Self-consistent Coulomb gap in two and three dimensions

Conventions

SI units, e > 0. D = 2 or 3 is the dimension in which the sites are spread; the interaction falls as 1/r in both cases. ε is the permittivity that governs this interaction, and q = e²/(4πε), an energy times a length. Energies are measured from the Fermi level. g(E) is the number of sites per unit energy and per unit area (D = 2) or volume (D = 3), with one level per site and no extra factor for spin.

Premises

P1. Localised donor sites i hold n_i = 0 or 1 electron. Tunnelling is set to zero. An empty donor has charge +e, an occupied one is neutral. Fixed charged acceptors enter through random site energies φ_i:
H = Σ_i φ_i n_i + ½ Σ_{i≠j} (q/r_ij)(1 − n_i)(1 − n_j).
The Fermi energy is already subtracted in φ_i.

P2. The state is stable against adding one electron, removing one electron, and moving one electron between two sites.

P3. Without the pair condition derived below, candidate sites have a constant density g₀ for |E| < W. The statistics are symmetric: g(E) = g(−E).

P4. Closure. The number of unstable partners of a candidate is Poisson distributed, with its mean calculated from the final density g. Each unstable pair is resolved by striking out one of its two members, each with probability ½, independently of the other pairs.

P5. As E → 0⁺, g(E)/E^s → C with finite C > 0, and d ln g/d ln E → s. The exponent s and the coefficient C are to be found.

P4 turns the stability condition into a closed equation. It is a statistical assumption, not a consequence of P2.

Step 1. Energy of a transfer

The single-site energy is
E_i = ∂H/∂n_i = φ_i − Σ_{j≠i} (q/r_ij)(1 − n_j).
Removing an electron from i changes H by −E_i; adding one changes it by +E_i. By P2, occupied sites have E_i ≤ 0 and empty sites have E_j ≥ 0.

Now move an electron from occupied i to empty j. Removal costs −E_i. It leaves a charge +e at i, which lowers the energy at j by q/r_ij. Adding the electron at j therefore costs E_j − q/r_ij. In total
ΔH = E_j − E_i − q/r_ij.
Stability requires ΔH ≥ 0. With magnitudes E = |E_i| and E′ = |E_j|, a pair is unstable when
r_ij < q/(E + E′).

Step 2. Mean number of unstable partners

A ball of radius r has content v_D r^D, with v₂ = π and v₃ = 4π/3. For a candidate at distance E from the Fermi level, partners lie on the other side of it. Summing over their energies gives the mean
M(E) = v_D q^D ∫₀^W g(E′) dE′/(E + E′)^D.

Step 3. Self-consistent equation

With m partners, the candidate survives with probability (½)^m. Averaging over the Poisson distribution:
Σ_m e^(−M) (M^m/m!) (½)^m = e^(−M/2).
Hence
g(E) = g₀ exp[−A ∫₀^W g(E′) dE′/(E + E′)^D], A = ½ v_D q^D.
The exponent is not positive, so g ≤ g₀, and therefore s ≥ 0.

Step 4. Remove g₀

Take the logarithm and apply E d/dE:
d ln g/d ln E = A D E ∫₀^W g(E′) dE′/(E + E′)^(D+1).
The left side tends to s as E → 0.

Step 5. The exponent

Choose Λ < W so that g(E′) lies within a factor 1 ± δ of C E′^s for E′ < Λ. Split the integral at Λ.

Outer part, E′ > Λ: since g ≤ g₀, its contribution is at most A g₀ E/(E + Λ)^D, which vanishes as E → 0.

Inner part: put E′ = xE. Up to the factor 1 ± δ it equals
A D C E^(s−D+1) ∫₀^(Λ/E) x^s dx/(1 + x)^(D+1).

Compare with the left side:

- s < D − 1: the integral tends to a positive constant and the prefactor diverges. The left side stays finite. Excluded.
- D − 1 < s < D: the integral converges and the prefactor vanishes. The left side tends to s > 0. Excluded.
- s = D: the integral is at most ln(1 + Λ/E), so the inner part is at most of order E ln(1 + Λ/E) and vanishes. Excluded.
- s > D: the integral is at most (Λ/E)^(s−D)/(s − D), so the inner part is at most of order E and vanishes. Excluded.

What remains is s = D − 1: linear in two dimensions, quadratic in three.

Step 6. The coefficient

For s = D − 1 the integrand is a total derivative:
D x^(D−1)/(1 + x)^(D+1) = d/dx [x/(1 + x)]^D.
The integral from 0 to Λ/E, multiplied by D, is [Λ/(Λ + E)]^D, which tends to 1. Let E → 0 first, then δ → 0:
D − 1 = A C, so C = 2(D − 1)/(v_D q^D).

Inserting v_D and q, and restoring both signs of E, gives the leading behaviour as E → 0:

D = 2: g(E) = (2/π) |E|/q² = (2/π)(4πε)² |E|/e⁴

D = 3: g(E) = (3/π) E²/q³ = (3/π)(4πε)³ E²/e⁶

The bare density g₀ has dropped out of both coefficients.

Step 7. Check without differentiation

Insert the power law into the logarithm of the Step 3 equation at E and 2E, subtract, and let the upper limit go to infinity in units of E:
ln[g(2E)/g(E)] = A C ∫₀^∞ x^(D−1) [1/(1 + x)^D − 1/(2 + x)^D] dx = (D − 1) ln 2.
The integral is ln 2 for both dimensions, and A C = D − 1. This is the ratio 2^(D−1) required by the power law.

Role of the closure: if the striking probability ½ in P4 is replaced by w, then A = w v_D q^D and C is multiplied by 1/(2w). The exponent D − 1 is unchanged. The numerical prefactors 2/π and 3/π thus belong to w = ½.

Illustration: ion-implanted Si:P,B thermometer at 0.1 K

Model. Phosphorus donors are the sites and boron acceptors the fixed charges. The implanted layer lies at a silicon–vacuum surface, with an assumed thickness of 400 nm and an assumed square area of side 0.3 mm. Silicon and vacuum are treated as half-spaces, without metal contacts. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K); the model assumes the same value at 0.1 K.

Permittivity. For a charge at the interface, take the same radial field F = e/(4πε r²) on both sides. It is tangential to the interface, so the boundary conditions hold. Gauss's law over the two hemispheres gives 2πr²(ε_Si + ε_vac)F = e, hence ε = (ε_Si + ε_vac)/2. The relative value is 6.35, and q = 227 meV nm.

Choice of dimension. The thermal energy is k_B T = 0.00862 meV. For two sites at this distance from the Fermi level, on opposite sides of it, the critical separation is
q/(2k_B T) = 1.32 × 10⁴ nm.
This is more than ten times the layer thickness and less than a tenth of the lateral side. The layer is therefore modelled as a sheet of zero thickness, with D = 2.

Over what range of temperatures does the critical separation lie between the thickness of the layer and its lateral side? The plot shows q/(2k_B T) against T for a fixed relative permittivity of 6.35, with the thickness of 400 nm and the side of 0.3 mm as horizontal lines. The curve meets the thickness at 3.29 K and the side at 0.00439 K; the sheet model needs a temperature well inside these limits, as at the marked 0.1 K.

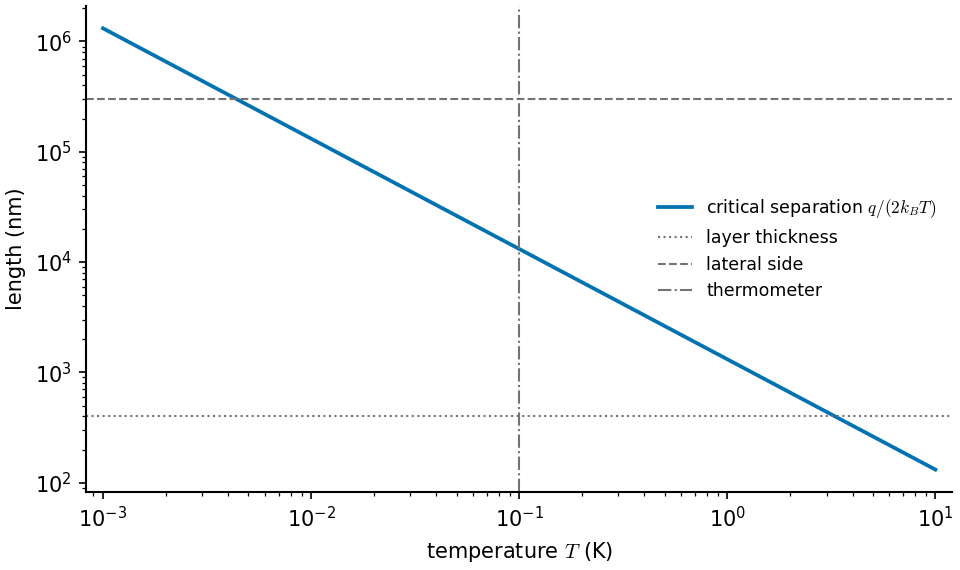

Density of states. At |E| = k_B T,
g = (2/π) k_B T/q² = 1.07 × 10⁷ meV⁻¹ cm⁻².
For an assumed bare sheet density g₀ = 10¹² meV⁻¹ cm⁻², the ratio g/g₀ is 1.07 × 10⁻⁵, so this energy lies deep inside the model's gap.

Number of sites. Integrating over both signs of E,
∫ g dE from −k_B T to k_B T = (2/π)(k_B T/q)² = 9.19 × 10⁴ cm⁻².
Multiplied by the area, this gives a mean of 82.7 sites within k_B T of the Fermi level in the whole model thermometer. Here g is the density of the stable state at zero temperature; T sets the width of the energy window.